\section*{Problem}

A triple quantum dot under a silicon MOS gate stack holds one electron in each of the dots 1, 2 and 3. The following premises define the model.

\begin{itemize}
\item Each electron stays in one orbital and valley state, so that its spin is its one degree of freedom.
\item Neighbouring spins are coupled by Heisenberg exchange with $J_{12}(t)>0$ and $J_{23}(t)>0$. Dots 1 and 3 are not coupled directly.
\item The magnetic field is uniform along $z$, and all three electrons have the same Zeeman energy $E_Z$.
\item There is no spin relaxation, charge noise or nuclear field.
\end{itemize}

With dimensionless spin operators $\mathbf S_i$ of spin $1/2$, the Hamiltonian is
\begin{equation}
H=J_{12}\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right)+J_{23}\left(\mathbf S_2\cdot\mathbf S_3-\tfrac14\right)+E_Z\left(S_{1z}+S_{2z}+S_{3z}\right).
\label{eq:H}
\end{equation}
Voltages on the two barrier gates modulate the exchange energies antisymmetrically about a constant mean $J$:
\begin{equation}
J_{12}=J+\tfrac12\,\delta J\cos\omega t,\qquad J_{23}=J-\tfrac12\,\delta J\cos\omega t,\qquad 0<\delta J<2J.
\label{eq:drive}
\end{equation}
Thus $\delta J$ is the amplitude of the difference $J_{12}-J_{23}$, and each exchange energy swings with amplitude $\delta J/2$.

\begin{enumerate}
\item[(a)] Write $H$ as a matrix in the space of total spin projection $+1/2$. [4 marks]
\item[(b)] Find the encoded qubit and its $2\times2$ Hamiltonian. [5 marks]
\item[(c)] Transform to the rotating frame at resonance. [4 marks]
\item[(d)] Find the angular Rabi frequency $\Omega$ from the constant part of the rotating-frame Hamiltonian. [3 marks]
\item[(e)] Prove that the oscillating part drops out in the limit $\delta J/J\to0$ at fixed pulse angle $\Omega t$. [5 marks]
\item[(f)] Evaluate the drive frequency, the Rabi frequency, the duration of a $\pi$ pulse and the gate voltages for a model device with the assumed values $J/h=250$ MHz and $\delta J/h=10$ MHz. Each exchange energy depends on the voltage of its own barrier gate through an assumed exponential law with the assumed voltage scale $V_0=20$ mV. [4 marks]
\end{enumerate}

\section*{Solution}

\subsection*{(a) Exchange as an interchange of spins}

Let $P_{ij}$ interchange the spin states of electrons $i$ and $j$. On a two-spin triplet, $\mathbf S_i\cdot\mathbf S_j=1/4$ and $P_{ij}=1$. On the singlet, $\mathbf S_i\cdot\mathbf S_j=-3/4$ and $P_{ij}=-1$. Triplet and singlet together span the two-spin space, hence
\begin{equation}
\mathbf S_i\cdot\mathbf S_j-\tfrac14=\tfrac12\left(P_{ij}-1\right).
\label{eq:swap}
\end{equation}
An interchange leaves the number of up spins unchanged, so $H$ conserves the total projection. The space of projection $+1/2$ is spanned by the three states with one spin down,
\begin{equation}
|d_1\rangle=|\!\downarrow\uparrow\uparrow\rangle,\qquad
|d_2\rangle=|\!\uparrow\downarrow\uparrow\rangle,\qquad
|d_3\rangle=|\!\uparrow\uparrow\downarrow\rangle .
\end{equation}
Here $P_{12}$ exchanges $|d_1\rangle$ with $|d_2\rangle$ and leaves $|d_3\rangle$ fixed. Likewise $P_{23}$ exchanges $|d_2\rangle$ with $|d_3\rangle$ and leaves $|d_1\rangle$ fixed. Inserting \eqref{eq:swap} in \eqref{eq:H} gives, in the order $d_1,d_2,d_3$,
\begin{equation}
H=\frac{E_Z}{2}+\frac12
\begin{pmatrix}
-J_{12} & J_{12} & 0\\
J_{12} & -J_{12}-J_{23} & J_{23}\\
0 & J_{23} & -J_{23}
\end{pmatrix}.
\label{eq:H3}
\end{equation}
The Zeeman term is the same for all three states. It contributes a common phase and is dropped from here on.

\subsection*{(b) The encoded qubit}

Each column of the matrix in \eqref{eq:H3} sums to zero. Therefore $H$ maps any vector $(c_1,c_2,c_3)$ to a vector whose components sum to zero. In particular, the two-dimensional space defined by $c_1+c_2+c_3=0$ is mapped into itself at every instant, and a state that starts in it stays in it.

This space has total spin $1/2$. The total raising operator $S_+$ turns each $|d_i\rangle$ into $|\!\uparrow\uparrow\uparrow\rangle$, so it takes the state to $(c_1+c_2+c_3)|\!\uparrow\uparrow\uparrow\rangle=0$. A state of projection $1/2$ that $S_+$ annihilates has total spin $1/2$.

An orthonormal basis of the space is
\begin{equation}
|0\rangle=\frac{|d_1\rangle-2|d_2\rangle+|d_3\rangle}{\sqrt6},\qquad
|1\rangle=\frac{|d_1\rangle-|d_3\rangle}{\sqrt2}.
\label{eq:basis}
\end{equation}
Under interchange of dots 1 and 3, $|0\rangle$ is even and $|1\rangle$ is odd. The action of \eqref{eq:H3} on the two column vectors is
\begin{equation}
H\begin{pmatrix}1\\-2\\1\end{pmatrix}
=\frac32\begin{pmatrix}-J_{12}\\J_{12}+J_{23}\\-J_{23}\end{pmatrix},
\qquad
H\begin{pmatrix}1\\0\\-1\end{pmatrix}
=\frac12\begin{pmatrix}-J_{12}\\J_{12}-J_{23}\\J_{23}\end{pmatrix}.
\end{equation}
Scalar products with the basis vectors, including their normalisation, give
\begin{align}
\langle0|H|0\rangle&=\frac16\cdot\frac32\left[-J_{12}-2(J_{12}+J_{23})-J_{23}\right]=-\frac34\left(J_{12}+J_{23}\right),\\
\langle1|H|1\rangle&=\frac12\cdot\frac12\left[-J_{12}-J_{23}\right]=-\frac14\left(J_{12}+J_{23}\right),\\
\langle0|H|1\rangle&=\frac{1}{\sqrt{12}}\cdot\frac12\left[-J_{12}-2(J_{12}-J_{23})+J_{23}\right]=-\frac{\sqrt3}{4}\left(J_{12}-J_{23}\right).
\end{align}
Define $\sigma_z=|0\rangle\langle0|-|1\rangle\langle1|$ and $\sigma_x=|0\rangle\langle1|+|1\rangle\langle0|$, with $\sigma_y=-i\sigma_z\sigma_x$. Since $J_{12}+J_{23}=2J$, the encoded Hamiltonian is
\begin{equation}
H=-J-\frac J2\,\sigma_z-\frac{\sqrt3}{4}\left(J_{12}-J_{23}\right)\sigma_x .
\label{eq:H2}
\end{equation}
With equal exchange energies, $|0\rangle$ lies at $-3J/2$ and $|1\rangle$ at $-J/2$. The splitting is $J$, so resonance means
\begin{equation}
\hbar\omega=J .
\label{eq:res}
\end{equation}
For a static difference $\Delta=J_{12}-J_{23}$, the two Pauli terms in \eqref{eq:H2} add in quadrature, and the splitting becomes
\begin{equation}
E_1-E_0=\sqrt{J^2+\tfrac34\Delta^2}.
\label{eq:split}
\end{equation}
The change is of second order in $\Delta$. The first-order effect of the difference is the transverse coupling that drives the transition.

The static difference $\Delta$ is varied at fixed mean exchange $J$, and the two encoded levels $E_0$ and $E_1$ are plotted in units of $J$, without the common Zeeman term. Both levels are flat at $\Delta=0$, where their separation is smallest, and they move apart equally for either sign of $\Delta$.

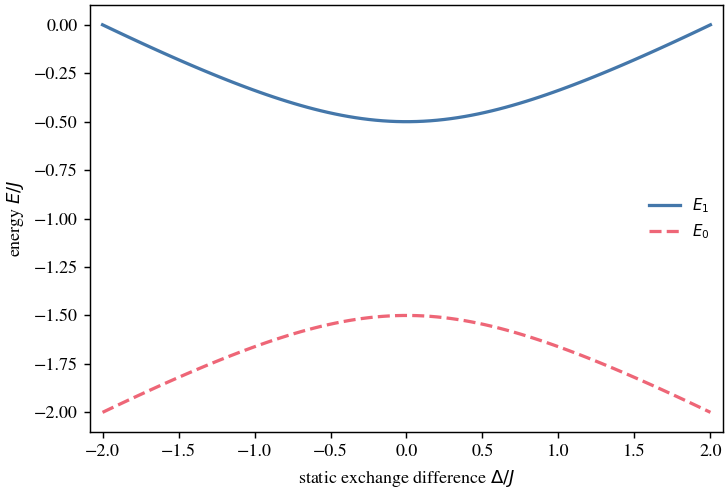

The space of projection $-1/2$ gives the same encoded Hamiltonian. Flipping all three spins commutes with every $P_{ij}$ and maps one space onto the other. The Zeeman constant changes sign, but it remains common to both encoded states.

\subsection*{(c) Rotating frame}

Insert $J_{12}-J_{23}=\delta J\cos\omega t$ in \eqref{eq:H2} and define
\begin{equation}
\Omega=\frac{\sqrt3\,\delta J}{4\hbar}.
\label{eq:Omega}
\end{equation}
Then
\begin{equation}
\frac H\hbar=-\frac J\hbar-\frac{J}{2\hbar}\,\sigma_z-\Omega\cos(\omega t)\,\sigma_x .
\label{eq:lab}
\end{equation}
Write the state as
\begin{equation}
|\psi(t)\rangle=e^{iJt/\hbar}R(t)|\phi(t)\rangle,\qquad R(t)=e^{i\omega t\sigma_z/2}.
\end{equation}
The phase factor removes the constant $-J/\hbar$. The Schr\"odinger equation becomes $i\,d|\phi\rangle/dt=\mathsf h(t)|\phi\rangle$ with
\begin{equation}
\mathsf h=R^\dagger\left[-\frac{J}{2\hbar}\sigma_z-\Omega\cos(\omega t)\,\sigma_x\right]R-iR^\dagger\frac{dR}{dt}.
\end{equation}
The last term equals $+\omega\sigma_z/2$. Since $R$ commutes with $\sigma_z$, the total coefficient of $\sigma_z$ is $-(J/\hbar-\omega)/2$, which vanishes by \eqref{eq:res}.

For the transverse term, $\sigma_x$ anticommutes with $\sigma_z$, so
\begin{equation}
R^\dagger\sigma_xR=\sigma_x e^{i\omega t\sigma_z}=\sigma_x\cos\omega t+\sigma_y\sin\omega t ,
\end{equation}
where $i\sigma_x\sigma_z=\sigma_y$ was used. Multiplication by $\cos\omega t$ and the double-angle formulas give
\begin{equation}
\mathsf h(t)=-\frac\Omega2\sigma_x+g(t),\qquad
g(t)=-\frac\Omega2\left[\cos(2\omega t)\,\sigma_x+\sin(2\omega t)\,\sigma_y\right].
\label{eq:rot}
\end{equation}
The linear modulation has thus split into a constant part and a part that rotates at $2\omega$. Each carries half of the drive.

\subsection*{(d) Rabi frequency}

The constant part $\mathsf h_0=-\Omega\sigma_x/2$ has the propagator
\begin{equation}
U_0(t)=e^{i\Omega t\sigma_x/2}=\cos\frac{\Omega t}{2}+i\sigma_x\sin\frac{\Omega t}{2}.
\label{eq:U0}
\end{equation}
Starting in $|0\rangle$, the probability of finding $|1\rangle$ is
\begin{equation}
P_1(t)=\sin^2\frac{\Omega t}{2}=\frac{1-\cos\Omega t}{2}.
\label{eq:P1}
\end{equation}
The transformation $R$ is diagonal in the encoded basis, so this is also the probability in the original frame. The angular Rabi frequency is defined as the angular frequency at which $P_1$ oscillates. By \eqref{eq:P1} it equals $\Omega$, and with \eqref{eq:Omega}
\begin{equation}
\boxed{\;\Omega=\frac{\sqrt3}{4}\,\frac{\delta J}{\hbar}\;}
\label{eq:result}
\end{equation}
A complete population cycle takes $2\pi/\Omega$, and a $\pi$ pulse takes $t_\pi=\pi/\Omega$. If the drive is specified by the peak-to-peak value $D=2\,\delta J$ of $J_{12}-J_{23}$, the same result reads $\Omega=\sqrt3\,D/(8\hbar)$.

\subsection*{(e) The oscillating part in the weak-drive limit}

Let $U(t)$ be the propagator of the full $\mathsf h(t)$, and let $\|\cdot\|$ be the operator norm. Unitary factors leave this norm unchanged, so the error of $U_0$ is
\begin{equation}
\|U-U_0\|=\|U_0^\dagger U-1\|.
\end{equation}
From $i\,dU/dt=(\mathsf h_0+g)U$ and $i\,dU_0/dt=\mathsf h_0U_0$ it follows that
\begin{equation}
U_0^\dagger(t)U(t)-1=-i\int_0^t U_0^\dagger(s)\,g(s)\,U(s)\,ds .
\label{eq:duhamel}
\end{equation}
The integral of $g$ itself is
\begin{equation}
G(t)=\int_0^t g(s)\,ds=-\frac{\Omega}{4\omega}\left[\sin(2\omega t)\,\sigma_x+\left(1-\cos2\omega t\right)\sigma_y\right].
\end{equation}
A matrix $a\sigma_x+b\sigma_y$ with real $a,b$ has the square $a^2+b^2$ times the identity, and hence the norm $\sqrt{a^2+b^2}$. Therefore
\begin{equation}
\|G(t)\|=\frac{\Omega}{2\omega}\,|\sin\omega t|\le\frac{\Omega}{2\omega}.
\label{eq:G}
\end{equation}
Integration by parts in \eqref{eq:duhamel}, with $G(0)=0$, gives
\begin{equation}
U_0^\dagger U-1=-iU_0^\dagger GU+i\int_0^t\left(\frac{dU_0^\dagger}{ds}\,G\,U+U_0^\dagger\,G\,\frac{dU}{ds}\right)ds .
\end{equation}
The norm of $dU_0^\dagger/ds$ is $\|\mathsf h_0\|=\Omega/2$. The norm of $dU/ds$ is $\|\mathsf h\|=\Omega|\cos\omega s|\le\Omega$, because $\mathsf h$ is the rotated transverse drive. Together with \eqref{eq:G} this yields
\begin{equation}
\|U-U_0\|\le\frac{\Omega}{2\omega}\left(1+\frac32\,\Omega t\right)
=\frac{\sqrt3}{8}\,\frac{\delta J}{J}\left(1+\frac32\,\Omega t\right).
\label{eq:bound}
\end{equation}
The last form uses $\omega=J/\hbar$ and \eqref{eq:result}. At fixed pulse angle $\Omega t$ the right-hand side tends to zero with $\delta J/J$. This proves that \eqref{eq:result} is the Rabi frequency to leading order for $\delta J\ll J$.

For a $\pi$ pulse, $\Omega t=\pi$, and \eqref{eq:U0} gives $\langle0|U_0|0\rangle=0$. The full amplitude left in $|0\rangle$ is then bounded by \eqref{eq:bound}, and the transfer error obeys
\begin{equation}
1-P_1(t_\pi)\le\varepsilon^2,\qquad
\varepsilon=\frac{\sqrt3}{8}\,\frac{\delta J}{J}\left(1+\frac{3\pi}{2}\right).
\label{eq:eps}
\end{equation}

\subsection*{(f) Numerical illustration for the MOS triple dot}

The assumed exchange energies give $\delta J/J=0.0400$. By \eqref{eq:res} the drive frequency is
\begin{equation}
\frac{\omega}{2\pi}=\frac Jh=250\ \text{MHz}.
\end{equation}
By \eqref{eq:result}, with $\delta J/\hbar=2\pi\,\delta J/h$, the Rabi frequency in cycles per unit time is
\begin{equation}
\frac{\Omega}{2\pi}=\frac{\sqrt3}{4}\,\frac{\delta J}{h}
=\frac{\sqrt3}{4}\times 10\ \text{MHz}=4.33\ \text{MHz}.
\end{equation}
The $\pi$ pulse lasts
\begin{equation}
t_\pi=\frac{\pi}{\Omega}=115\ \text{ns},
\end{equation}
which spans $28.9$ periods of the drive. The bound \eqref{eq:eps} gives $\varepsilon=0.0495$, so the error of population transfer due to the oscillating part is at most $0.245\,\%$ in this model.

The gate waveforms follow from the assumed exponential law. Let $v_{12}$ and $v_{23}$ be the barrier-gate voltages measured from the point where both exchange energies equal $J$, with the sign chosen so that a positive voltage raises the exchange:
\begin{equation}
J_{12}=J\,e^{v_{12}/V_0},\qquad J_{23}=J\,e^{v_{23}/V_0}.
\end{equation}
Equating these to \eqref{eq:drive} and solving for the voltages gives
\begin{equation}
v_{12}=V_0\ln\left(1+\frac{\delta J}{2J}\cos\omega t\right),\qquad
v_{23}=V_0\ln\left(1-\frac{\delta J}{2J}\cos\omega t\right).
\end{equation}
Both logarithms exist because $\delta J<2J$. These waveforms keep the mean exchange constant, as \eqref{eq:drive} requires. Each voltage runs between
\begin{equation}
V_0\ln\left(1-\frac{\delta J}{2J}\right)=-0.404\ \text{mV}
\quad\text{and}\quad
V_0\ln\left(1+\frac{\delta J}{2J}\right)=0.396\ \text{mV},
\end{equation}
and one gate reaches its maximum when the other reaches its minimum. For the assumed parameters, this antisymmetric barrier drive produces a Rabi frequency of $\Omega/2\pi=4.33$ MHz.